# How thick may a perpendicular cobalt layer be?

**Lecturer:** Cobalt layers alternate with platinum along the normal $z$, with platinum on both sides of every cobalt layer. Our premises are these:

- The layers are flat and laterally infinite, and the platinum is treated as non-magnetic.
- Each cobalt layer has thickness $t$ and uniform magnetisation of magnitude $M_s$, at an angle $\theta$ to the normal.
- All cobalt layers point the same way, and no external field is applied.

We want the thickness at which the preferred direction changes from the normal to the plane.

**Student:** Are domains allowed?

**Lecturer:** No. We compare uniform states with one another, and the result is a statement about them.

## Problem 1: The magnetostatic cost

**Lecturer:** Find the magnetostatic energy per volume of cobalt as a function of $\theta$. Show whether the platinum thickness enters.

### Solution

**Lecturer:** Inside a layer $\mathbf M$ is uniform, so $-\nabla\cdot\mathbf M=0$ and there is no volume charge. The magnetic charge sits on the faces: $+\sigma$ on top and $-\sigma$ below, with $\sigma=M_s\cos\theta$. What field does one such sheet produce at height $z>0$?

**Student:** I add up rings of radius $r$. The in-plane parts cancel, which leaves

$$
H_z=\frac{\sigma}{4\pi}\int_0^\infty\frac{z\,2\pi r\,dr}{(r^2+z^2)^{3/2}}=\frac{\sigma}{2}.
$$

The height has dropped out.

**Lecturer:** Below the sheet the field has the same size and the opposite sign. Now combine the two faces of one layer. Between them, the positive face above pushes down with $\sigma/2$, and the negative face below pulls down with $\sigma/2$. Outside the layer the two contributions cancel. Hence

$$
H_z=-M_s\cos\theta\ \text{ in the cobalt},\qquad H_z=0\ \text{ in the platinum}.
$$

**Student:** But a multilayer has many charged faces. Surely the neighbours matter?

**Lecturer:** Each neighbour contributes a pair of opposite faces, and we are outside that pair. Its field is zero at any distance, so the platinum thickness doesn't enter.

**Student:** Then the energy density is $-\mu_0\mathbf M\cdot\mathbf H=\mu_0M_s^2\cos^2\theta$.

**Lecturer:** That expression belongs to a moment in a field made by other sources. Here the magnetisation makes the field itself. Build it up as $\lambda\mathbf M$, with $\lambda$ running from 0 to 1. At stage $\lambda$ the field is $-\lambda M_s\cos\theta$ along $z$, and the work per volume against it is

$$
e_d=\int_0^1\mu_0\,(\lambda M_s\cos\theta)(M_s\cos\theta)\,d\lambda=\frac{\mu_0M_s^2}{2}\cos^2\theta .
$$

**Student:** So the half comes from the field growing along with the magnetisation.

**Lecturer:** Yes. We name the coefficient $K_d=\mu_0M_s^2/2$. The cost is $K_d$ for magnetisation along the normal and zero for magnetisation in the plane.

## Problem 2: One energy for the layer

**Lecturer:** Add two anisotropies. The volume of the cobalt contributes $K_v\sin^2\theta$ per volume. The lower and upper interfaces contribute $k_1\sin^2\theta$ and $k_2\sin^2\theta$ per area. A positive coefficient favours the normal. We take $K_v$, $k_1$ and $k_2$ to be independent of $t$, and we keep no higher powers of $\sin^2\theta$. Find the energy per area of one cobalt layer and identify its effective anisotropy.

### Solution

**Student:** The volume terms are multiplied by $t$ and the interface terms aren't:

$$
E(\theta)=(k_1+k_2)\sin^2\theta+K_vt\sin^2\theta+K_dt\cos^2\theta .
$$

The magnetostatic term has a plus sign. Why should it count against the normal direction?

**Lecturer:** Because it multiplies a cosine. Put $\cos^2\theta=1-\sin^2\theta$ and collect terms:

$$
E(\theta)=K_dt+\left[K_s+(K_v-K_d)t\right]\sin^2\theta,\qquad K_s=k_1+k_2 .
$$

The first term doesn't depend on the angle. The bracket is the effective anisotropy per area:

$$
K_{\mathrm{eff}}\,t=K_s+\left(K_v-\frac{\mu_0M_s^2}{2}\right)t .
$$

**Student:** My notes have $2K_s/t$ in $K_{\mathrm{eff}}$. Yours gives $K_s/t$.

**Lecturer:** Check what the symbol stands for. If it means the energy of one interface, and both interfaces are equal, the factor 2 is needed. Here $K_s$ is the total for both interfaces of one cobalt layer, so the 2 is already inside it.

**Student:** And does exchange coupling between the cobalt layers spoil the sum?

**Lecturer:** Take a coupling that depends on the angle between neighbouring magnetisations alone. Our layers are parallel, so that angle is zero for every $\theta$. The coupling adds a constant and leaves the bracket unchanged.

## Problem 3: The critical thickness

**Lecturer:** Find the preferred direction from the sign of $K_{\mathrm{eff}}$. Then find the thicknesses at which a uniform layer is perpendicular, for all signs of the coefficients.

### Solution

**Student:** The derivative is $dE/d\theta=K_{\mathrm{eff}}t\sin2\theta$. It vanishes at $\theta=0$ and also at $\theta=\pi/2$. Couldn't both be stable?

**Lecturer:** Take the second derivative, $d^2E/d\theta^2=2K_{\mathrm{eff}}t\cos2\theta$. Its values are

$$
E''(0)=2K_{\mathrm{eff}}t,\qquad E''(\pi/2)=-2K_{\mathrm{eff}}t .
$$

They have opposite signs whenever $K_{\mathrm{eff}}\neq0$, so one direction is a minimum and the other a maximum. For $K_{\mathrm{eff}}>0$ the minimum lies along the normal, at $\theta=0$ and equally at $\theta=\pi$. For $K_{\mathrm{eff}}<0$ it lies in the plane. At $K_{\mathrm{eff}}=0$ this energy has no preferred angle.

**Student:** So I need $K_s+(K_v-K_d)t>0$. I divide by the bracket and I'm done.

**Lecturer:** Dividing an inequality requires the sign of the divisor. Define $D=K_d-K_v$, so that the condition reads $K_s>Dt$. For $D>0$ the division gives

$$
t<t_c,\qquad t_c=\frac{K_s}{D}=\frac{K_s}{\mu_0M_s^2/2-K_v}.
$$

This interval contains a positive thickness if $K_s>0$. The other signs follow from the same condition:

| $K_s$ | $D=\mu_0M_s^2/2-K_v$ | Perpendicular for |
|---|---|---|
| positive | positive | $t<K_s/D$ |
| positive | zero or negative | every $t>0$ |
| zero or negative | zero or positive | no $t$ |
| zero or negative | negative | $t>K_s/D$ |

**Student:** The last row is upside down. There the thick layer is perpendicular!

**Lecturer:** It follows from the signs. In that row the volume favours the normal and the interfaces oppose it or contribute nothing. The volume term grows with $t$, so it wins above the threshold. A critical thickness below which the layer is perpendicular therefore needs both $K_s>0$ and $D>0$.

## Problem 4: Dividing the cobalt

**Lecturer:** Take $K_s>0$ and $D>0$. A total cobalt thickness $T$ is divided into $N$ equal layers, each with platinum on both sides and each with the same $K_s$. Find the energy per area needed to turn the whole stack from the normal into the plane, and the smallest $N$ that makes the stack perpendicular.

### Solution

**Student:** Before that, $K_{\mathrm{eff}}=K_s/t-D$ grows without bound as $t$ shrinks. Doesn't a single very thin layer then give an unlimited barrier?

**Lecturer:** The barrier per area contains another factor $t$. For one layer it is

$$
E(\pi/2)-E(0)=K_{\mathrm{eff}}t=K_s-Dt=K_s\left(1-\frac{t}{t_c}\right).
$$

This stays below $K_s$ for every positive $t$. The energy per volume diverges because a fixed interface energy is divided by a vanishing volume.

**Student:** Then for $N$ layers I put $t=T/N$ and multiply by $N$:

$$
\Delta E_N=N\left(K_s-D\frac{T}{N}\right)=NK_s-DT .
$$

The second term doesn't care how I cut the cobalt.

**Lecturer:** The volume is the same, and Problem 1 showed that the layers don't interact magnetostatically. Each cut adds two interfaces, and therefore one more $K_s$. The stack is perpendicular if $\Delta E_N>0$, which means

$$
N>\frac{T}{t_c},\qquad N_{\min}=\left\lfloor\frac{T}{t_c}\right\rfloor+1 .
$$

**Student:** Why add 1 if $T/t_c$ happens to be a whole number?

**Lecturer:** With $N=T/t_c$ each layer would have exactly the critical thickness, and $\Delta E_N$ would be zero. The inequality is strict, so one more layer is needed.

## Problem 5: A model Co/Pt multilayer

**Lecturer:** Now the numbers. For a model Co/Pt multilayer we assume the following parameters:

- magnetisation $M_s$ = 1.4 × 10⁶ A/m
- volume anisotropy $K_v$ = 4 × 10⁵ J/m³
- lower interface $k_1$ = 6 × 10⁻⁴ J/m²
- upper interface $k_2$ = 5 × 10⁻⁴ J/m²

Find the critical thickness. Classify layers of 0.6, 1.0, 1.4 and 1.8 nm. Then find how many layers make a total of 3 nm of cobalt perpendicular, and how sensitive $t_c$ is to $M_s$.

### Solution

**Student:** The magnetostatic coefficient is $K_d=\mu_0M_s^2/2$ = 1.23 × 10⁶ J/m³. Subtracting $K_v$ gives $D$ = 8.32 × 10⁵ J/m³, which is positive. With the interface value 6 × 10⁻⁴ J/m² I get a critical thickness of 0.722 nm.

**Lecturer:** You have counted the lower interface and left out the upper one. The total is $K_s=k_1+k_2$ = 0.00110 J/m², and therefore

$t_c=K_s/D$ = **1.32 nm**.

**Student:** Then the first two layers should be perpendicular and the last two in-plane.

**Lecturer:** The signs confirm it:

| $t$ (nm) | $K_{\mathrm{eff}}t$ (J/m²) | $K_{\mathrm{eff}}$ (J/m³) | Preferred direction |
|---|---|---|---|
| 0.6 | 6.01 × 10⁻⁴ | 1.00 × 10⁶ | normal |
| 1.0 | 2.68 × 10⁻⁴ | 2.68 × 10⁵ | normal |
| 1.4 | −6.41 × 10⁻⁵ | −4.58 × 10⁴ | in plane |
| 1.8 | −3.97 × 10⁻⁴ | −2.20 × 10⁵ | in plane |

**Student:** But I was asked for 3 nm of cobalt. That is above $t_c$, so it has to lie in the plane.

**Lecturer:** As a single layer, yes. Its $\Delta E_1$ is −0.00139 J/m². Now divide it. The ratio $T/t_c$ is 2.27, so $N_{\min}=3$. Two layers give $\Delta E_2$ = −2.95 × 10⁻⁴ J/m², which is still negative. Three layers give $\Delta E_3$ = 8.05 × 10⁻⁴ J/m², which is positive. The critical thickness limits each cobalt layer, and the total may exceed it.

$\Delta E_N$, the energy per area needed to turn the whole stack from the normal into the plane, is plotted against the total cobalt thickness $T$ for one, two and three equal layers, with $M_s$ = 1.4 × 10⁶ A/m, $K_v$ = 4 × 10⁵ J/m³, $k_1$ = 6 × 10⁻⁴ J/m² and $k_2$ = 5 × 10⁻⁴ J/m² held fixed. The lines are parallel, and each added layer lifts the line by $K_s$ and moves its zero to the right by $t_c$ = 1.32 nm. At $T$ = 3 nm only the line for three layers lies above zero.

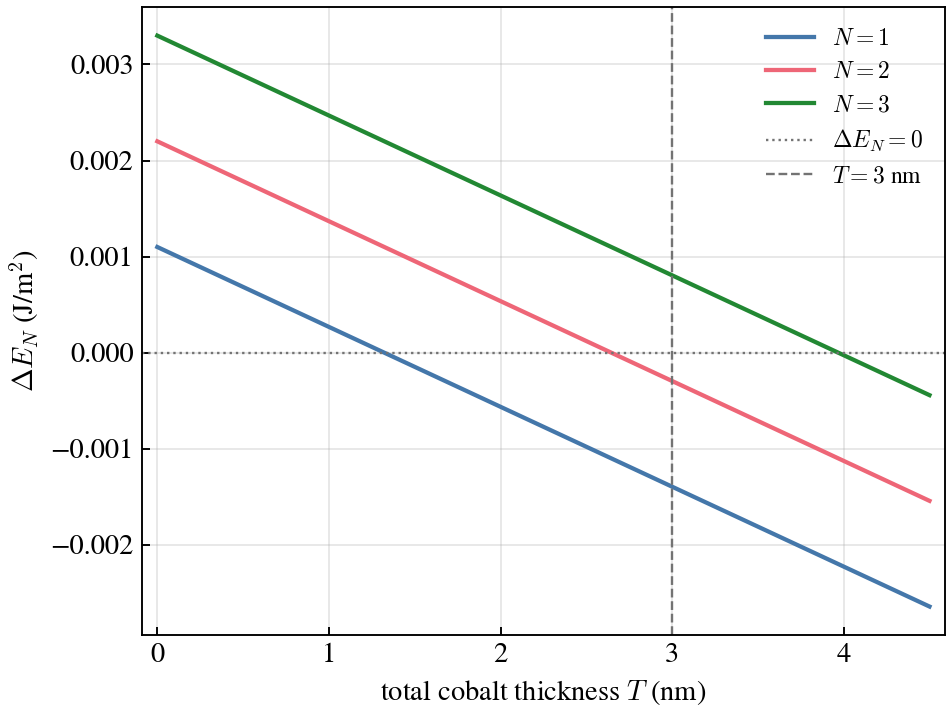

**Student:** Last objection. Since $K_d$ goes as $M_s^2$, an error of 1 percent in $M_s$ should shift $t_c$ by 2 percent.

**Lecturer:** That would hold for $K_v=0$. Differentiate the full result at fixed $K_s$ and $K_v$:

$$
\frac{d\ln t_c}{d\ln M_s}=-\frac{M_s}{D}\frac{dK_d}{dM_s}=-\frac{2K_d}{K_d-K_v}.
$$

For this model the value is −2.96. To first order, a magnetisation higher by 1 percent lowers $t_c$ by 2.96 percent.

**Student:** So a positive $K_v$ raises the critical thickness and also makes it more sensitive to $M_s$.

**Lecturer:** Both follow from the same denominator. As long as $0<K_v<K_d$, increasing $K_v$ makes $K_d-K_v$ smaller. That increases $K_s/(K_d-K_v)$, and it increases the magnitude of $2K_d/(K_d-K_v)$ as well.